Hi Farida,

For the 1s level of hydrogen-like erbium with your Gaussian-shaped nucleus, end the exponent ladder at $\zeta_{\max}=10^{8}$ bohr$^{-2}$ and keep four exponents per decade. That meets your $10^{-4}$ hartree tolerance for basis-set error. To check, find the orange square beside the grey line in panel (b). These are one-electron Dirac energies, with each error taken against the basis-free level of the same nuclear model.

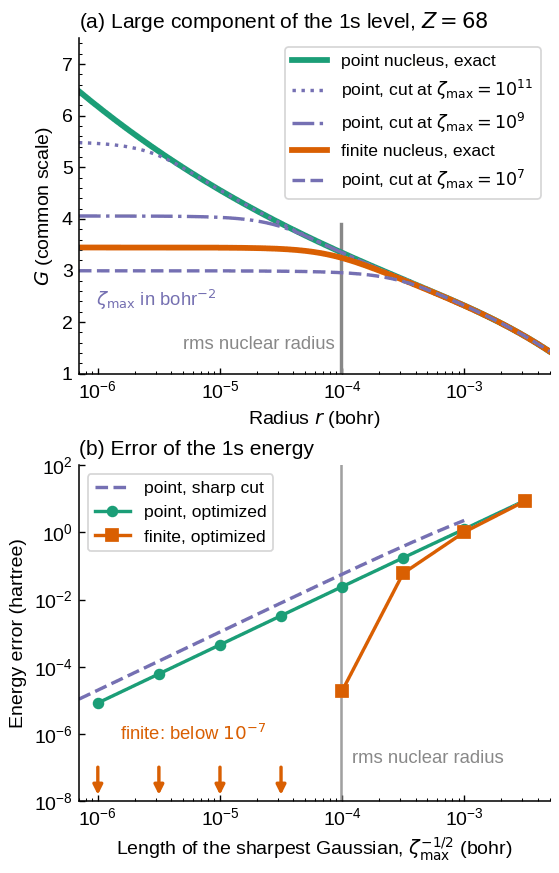

Panel (a) shows what $\zeta_{\max}$ does. The point-nucleus solution contains $r^{\gamma-1}$, with $\gamma=\sqrt{1-(Z/c)^2}=0.868$ in atomic units. That power is a superposition of Gaussians with no largest exponent. Cutting the superposition at $\zeta_{\max}$ gives the purple curves, whose plateaus rise as $\zeta_{\max}^{(1-\gamma)/2}$.

You can use those plateaus as a scale for the nucleus. The cuts at $10^7$ and $10^9$ level off at about 3.0 and 4.05. Since the height follows a power law, a cut at $10^8$ must level off at their geometric mean, about 3.5. Compare that with the orange plateau: a cut near $10^8$ already gives the amplitude that the finite nucleus allows at its centre.

Matching an amplitude doesn't guarantee an energy, so the decision rests on panel (b), where the coefficients are optimized. Going from $10^7$ to $10^8$ moves you one orange square to the left, and the error drops by more than three orders of magnitude. The same step on the teal line gains only a factor of $10^{\gamma}\approx7.4$, and so does every later decade. With a point nucleus you would reach $10^{-4}$ hartree at a length of about $4\times10^{-6}$ bohr, or $\zeta_{\max}\approx6\times10^{10}$. That means about eleven more functions, all spent on a singularity your nucleus doesn't have.

Please don't thin the ladder to save functions. The spacing sets a separate error floor, which extra sharp exponents can't remove. For this ion it is below $10^{-7}$ hartree at four per decade, but near $10^{-4}$ at three, which would use up your whole tolerance. You don't need a denser ladder either: with four per decade, the orange square at $10^8$ sits at $1.9\times10^{-5}$ hartree, about a fifth of what you allow.

Two conditions apply to the recommendation. Only the large component was expanded here, with the small one following from it exactly, so if your code expands both separately, rerun the convergence test. Do the same if you switch to a nuclear charge distribution with a sharp edge.

Best,
Tomasz